# Reading a map from libration to dielectric loss

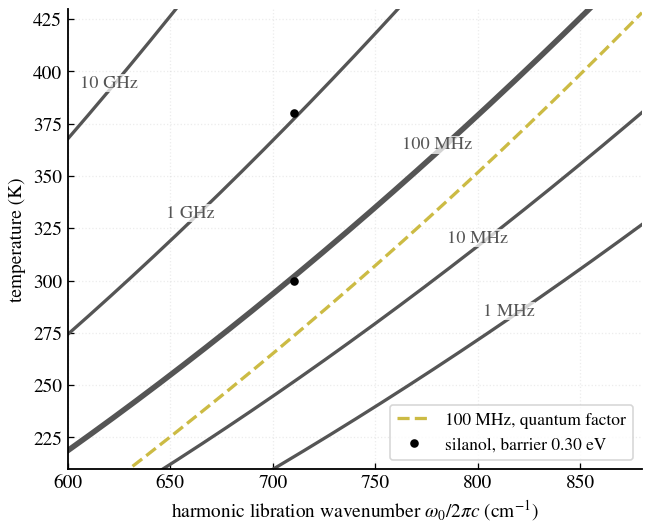

The horizontal axis belongs to vibrational spectroscopy: how fast a hydroxyl hydrogen rocks in its well. The solid lines belong to dielectric measurements: each joins the points where the loss peaks at the labelled frequency.

**1. Find the link.** The model is a classical rotor hopping among three equal sites in a cosine potential. Its loss peaks at

$$F=\frac{3\omega_0}{4\pi^2}\,e^{-V/k_BT},\qquad V=\frac{2I\omega_0^2}{9},$$

where $\omega_0$ is the angular libration frequency, $V$ the barrier, $I$ the fixed moment of inertia and $T$ the temperature. The curvature of the well thus sets the height of the barrier.

**2. Move vertically.** This is heating at fixed barrier. The two black dots are one hindered silanol with an assumed barrier of 0.30 eV; count the decades between them.

**3. Move horizontally.** This changes the barrier at fixed temperature. Follow 300 K from the solid 100 MHz line to the 10 MHz line. The step is about 70 cm⁻¹, roughly 10% of the wavenumber, for a tenfold change in $F$. An error of 7 cm⁻¹ in the libration therefore changes the predicted peak frequency by about $10^{0.1}$, or 26%. In the other direction the map is forgiving: a 26% error in $F$ moves the inferred libration by only 1%.

**4. Use the same ruler on the dashed line.** It includes an approximate quantum correction to the hop rate. Still at 300 K, compare its distance from the solid 100 MHz line with the step you just measured. It covers about half a decade, so the correction speeds up hopping by about $\sqrt{10}\approx3$. Yet the libration inferred from a 100 MHz peak rises by only about 5%, and the barrier, which goes as $\omega_0^2$, by about 10%.

**5. Place real data carefully.** The axis holds the *harmonic* wavenumber. A cosine well softens away from its minimum, so the observed band lies lower and needs an anharmonic correction first. If the two measurements still disagree, unequal sites or a different potential shape could be responsible.